# Pressure shift of a second-order transition: a tin contact near 3.72 K

## Problem

A tin contact bump on a cold chip is superconducting in zero magnetic field below $T_c$ = 3.72 K at zero pressure. The chip runs at 3.70 K, and the package can put the bump under a hydrostatic pressure of up to 0.1 GPa. I want to know whether the bump stays superconducting.

I treat the bump as a model crystal with three orthogonal axes, two of them equivalent. The transition temperature is given. The material parameters in this table are assumed, so the results below belong to the model.

| Quantity | Assumed value |
|---|---|
| molar volume $V$ at the transition | 16 cm³/mol |
| jump of the molar heat capacity, $\Delta C_p$ | 0.01 J/(mol K) |
| jump of the linear expansivity along each of the two equivalent axes, $\Delta\alpha_1$ | -2 × 10⁻⁸ K⁻¹ |
| jump of the linear expansivity along the third axis, $\Delta\alpha_3$ | -4 × 10⁻⁸ K⁻¹ |
| isothermal compressibility of the normal phase, $\kappa_n$ | 0.02 GPa⁻¹ |

Throughout, $\Delta X = X_s - X_n$: superconducting minus normal, both taken at the transition.

A made-up reading of the jump in isothermal compressibility is also given: 4 × 10⁻⁸ GPa⁻¹, with an uncertainty of 4 × 10⁻⁹ GPa⁻¹.

Questions:

1. How is the slope of the transition line $T_c(P)$ tied to the jumps in $C_p$, in the volume expansivity $\alpha$ and in the isothermal compressibility $\kappa_T$?
2. What are the slope and the transition temperature at 0.1 GPa? At what pressure does the bump turn normal at the operating temperature?
3. What jump in $\kappa_T$ do the other data require, and does the reading agree with it?
4. Why can't I get the slope by putting the entropy and volume changes at the transition into the Clapeyron equation?

## Solution

### 1. The two Ehrenfest equations

**Premises.** The field is zero and stays zero, so there is no magnetic work. The stress is hydrostatic. For one mole of either phase,

$$dG = -S\,dT + V\,dP .$$

The response functions are

$$C_p = T\left(\frac{\partial S}{\partial T}\right)_P,\qquad
\alpha = \frac{1}{V}\left(\frac{\partial V}{\partial T}\right)_P,\qquad
\kappa_T = -\frac{1}{V}\left(\frac{\partial V}{\partial P}\right)_T .$$

I take the transition to be second order in Ehrenfest's sense: $G$, $S$ and $V$ are continuous across the line $T_c(P)$, while the second derivatives of $G$ have finite jumps. I also take $S$ and $V$ of each phase to be continuously differentiable up to the line, and the line itself to be differentiable.

**Entropy.** I walk along the line and follow the entropy of one phase. Its total derivative with respect to pressure is

$$\frac{dS}{dP} = \left(\frac{\partial S}{\partial T}\right)_P\frac{dT_c}{dP} + \left(\frac{\partial S}{\partial P}\right)_T .$$

The first coefficient is $C_p/T_c$. The second follows from the Maxwell relation $(\partial S/\partial P)_T = -(\partial V/\partial T)_P = -V\alpha$. Hence

$$\frac{dS}{dP} = \frac{C_p}{T_c}\frac{dT_c}{dP} - V\alpha .$$

The two phases have the same $S$ at every point of the line, so they have the same $dS/dP$ along it. They also share $T_c$, $V$ and the slope. Subtracting the normal phase from the superconducting one leaves

$$0 = \frac{\Delta C_p}{T_c}\frac{dT_c}{dP} - V\,\Delta\alpha .$$

For $\Delta C_p \neq 0$ this is the first Ehrenfest equation:

$$\boxed{\frac{dT_c}{dP} = \frac{T_c V\,\Delta\alpha}{\Delta C_p}}$$

**Volume.** The same walk with the volume gives, for each phase,

$$\frac{dV}{dP} = V\alpha\,\frac{dT_c}{dP} - V\kappa_T .$$

The volumes agree all along the line, so the difference vanishes again. This is the second equation:

$$\boxed{\Delta\kappa_T = \Delta\alpha\,\frac{dT_c}{dP}}$$

**Both together.** If $\Delta\alpha \neq 0$, the first equation gives a nonzero slope, and the second then gives $\Delta\kappa_T \neq 0$. I may therefore invert both:

$$\frac{dP}{dT} = \frac{\Delta C_p}{T_c V\,\Delta\alpha} = \frac{\Delta\alpha}{\Delta\kappa_T} .$$

Eliminating the slope leaves a relation among the jumps alone:

$$\Delta C_p\,\Delta\kappa_T = T_c V\,(\Delta\alpha)^2 .$$

If I had defined $\Delta$ as normal minus superconducting, all three jumps would change sign. The slope would stay the same, and so would both sides of the last relation.

### 2. Slope, shifted transition and critical pressure

**From linear to volume expansivity.** The equations need the volume coefficient, while my table lists linear ones. The volume is proportional to the product of the three edge lengths, so its logarithmic derivative is the sum of theirs:

$$\Delta\alpha = 2\,\Delta\alpha_1 + \Delta\alpha_3 .$$

This gives $\Delta\alpha$ = 2 × (-2 × 10⁻⁸ K⁻¹) + (-4 × 10⁻⁸ K⁻¹) = −8.00 × 10⁻⁸ K⁻¹.

**Slope.** The numerator of the first equation is

$T_c V\,\Delta\alpha$ = 3.72 K × 16 cm³/mol × (−8.00 × 10⁻⁸ K⁻¹) = −4.76 × 10⁻⁶ cm³/mol.

I divide by $\Delta C_p$ = 0.01 J/(mol K). The moles cancel, and cm³ K/J remains. Since 1 J/cm³ = 1 MPa, this unit is K/MPa:

$dT_c/dP$ = −4.76 × 10⁻⁴ K/MPa = −0.476 K/GPa.

The inverse slope is $dP/dT$ = −2.10 GPa/K. The sign comes from $\Delta\alpha$, because $T_c$, $V$ and $\Delta C_p$ are positive here: pressure lowers the transition temperature of the model.

**Transition temperature under load.** I assume that the slope keeps its zero-pressure value up to 0.1 GPa. The shift is then

(−0.476 K/GPa) × 0.1 GPa = −0.0476 K,

and the transition moves to $T_c$ = 3.672 K. This lies below the operating temperature of 3.70 K, so the fully loaded bump is normal.

**Pressure at which superconductivity is lost.** At the operating temperature $T_o$, the line is crossed at

$$P^* = \frac{T_o - T_c(0)}{dT_c/dP} .$$

The numerator is −0.0200 K, so $P^*$ = 0.0420 GPa. Under the same constant-slope assumption, the bump is superconducting below this pressure and normal above it.

Finding $P^*$ means locating the pressure at which the transition line comes down to the operating temperature. The plot shows $T_c(P)$ with the slope held at −0.476 K/GPa, together with the fixed $T_o$ = 3.70 K. To the left of the crossing the operating temperature lies below the transition line and the bump is superconducting; to the right it lies above the line and the bump is normal.

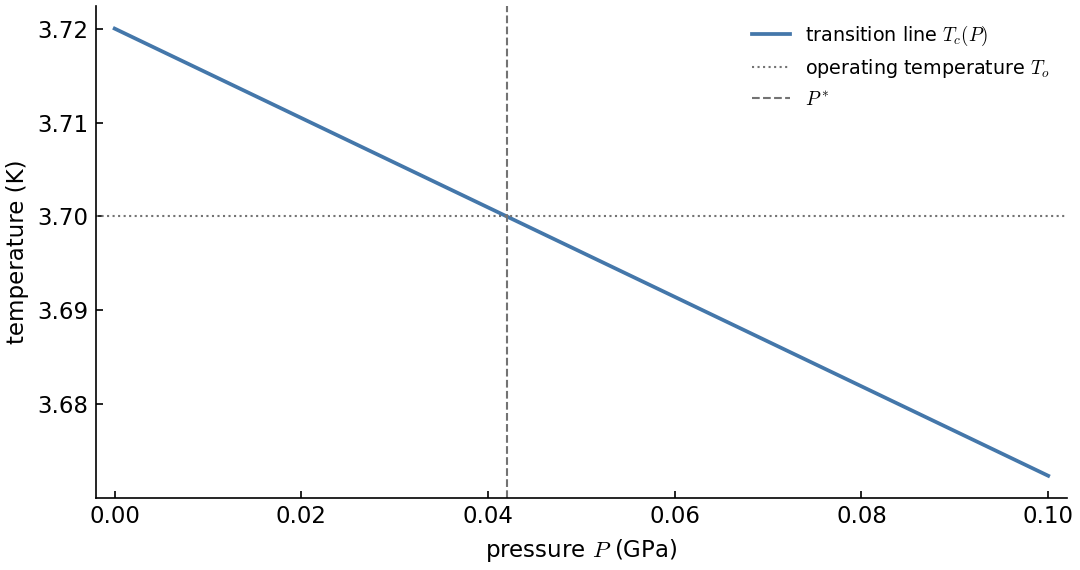

### 3. The compressibility jump

The second Ehrenfest equation now fixes a quantity that I haven't used so far:

$\Delta\kappa_T$ = (−8.00 × 10⁻⁸ K⁻¹) × (−0.476 K/GPa) = 3.81 × 10⁻⁸ GPa⁻¹.

It is positive, so the superconducting phase is the more compressible one at the transition. The sign does not depend on that of $\Delta\alpha$, which enters squared:

$$\Delta\kappa_T = \frac{T_c V\,(\Delta\alpha)^2}{\Delta C_p} .$$

Relative to the compressibility of the normal phase, the jump is $\Delta\kappa_T/\kappa_n$ = 1.90 × 10⁻⁶. The uncertainty of the reading, on the same scale, is 2.00 × 10⁻⁷, which is smaller than the jump. The reading can therefore resolve it.

To compare the reading with the prediction, I form the dimensionless ratio

$$\Pi = \frac{\Delta C_p\,\Delta\kappa_T}{T_c V\,(\Delta\alpha)^2},$$

which equals 1 when both Ehrenfest equations hold. With the reading of 4 × 10⁻⁸ GPa⁻¹ in the numerator I get

$\Pi$ = 1.05 ± 0.105.

Here I have propagated the uncertainty of the compressibility reading and treated the other inputs as fixed. The deviation from 1 is smaller than the uncertainty, so the reading agrees with the other data.

I note one trap for myself. If I had put $\Delta\alpha_1$ in place of the volume coefficient, $\Delta\alpha$ would have been too small by a factor of 4. The slope would have come out too small by the same factor, and $\Pi$ too large by a factor of 16.

### 4. What happens to the Clapeyron equation

The Clapeyron equation is $dP/dT = \Delta S/\Delta V$. On a second-order line both differences are zero, and the quotient is undefined. To see how the slope survives, I write down a Gibbs-energy difference with the required properties:

$$\Delta G(T,P) = -\frac{a}{2}\,\bigl[T-T_c(P)\bigr]^2,\qquad a>0 .$$

I use it on the superconducting side, $T \le T_c(P)$, with the normal phase continued smoothly below the line. There $\Delta G$ is negative away from the line, so the superconducting phase is the stable one. The first derivatives are

$$\Delta S = -\left(\frac{\partial \Delta G}{\partial T}\right)_P = a\,(T-T_c),\qquad
\Delta V = \left(\frac{\partial \Delta G}{\partial P}\right)_T = a\,(T-T_c)\,\frac{dT_c}{dP} .$$

Both vanish on the line. Differentiating once more and then setting $T=T_c$ gives

$$\Delta C_p = aT_c,\qquad V\Delta\alpha = a\,\frac{dT_c}{dP},\qquad V\Delta\kappa_T = a\left(\frac{dT_c}{dP}\right)^2 .$$

These three jumps satisfy both Ehrenfest equations for any twice differentiable line $T_c(P)$.

For the numbers, $a = \Delta C_p/T_c$ = 0.01 J/(mol K) / 3.72 K = 0.00269 J/(mol K²). I evaluate the differences at zero pressure, at two distances below the transition:

| $T_c - T$ in K | $\Delta S$ in J/(mol K) | $\Delta V$ in cm³/mol |
|---|---|---|
| 0.1 | −2.69 × 10⁻⁴ | 1.28 × 10⁻⁷ |
| 0.01 | −2.69 × 10⁻⁵ | 1.28 × 10⁻⁸ |

Both columns shrink in proportion to the distance from the line. In each row their quotient is −2.10 GPa/K, the inverse slope found in part 2. The limit of $\Delta S/\Delta V$ on approach to the line therefore exists, although the quotient on the line does not. The Ehrenfest equations supply this limit from the derivatives of numerator and denominator: the temperature derivatives give $\Delta C_p/(T_cV\Delta\alpha)$, and the pressure derivatives give $\Delta\alpha/\Delta\kappa_T$.

## Results

For the model bump in zero field, under hydrostatic pressure:

- The transition line has the slope $dT_c/dP$ = −0.476 K/GPa.
- With that slope held constant, $T_c$ falls to 3.672 K at 0.1 GPa, and at 3.70 K the bump turns normal at 0.0420 GPa.
- The required compressibility jump is 3.81 × 10⁻⁸ GPa⁻¹, and the reading agrees with it within its uncertainty.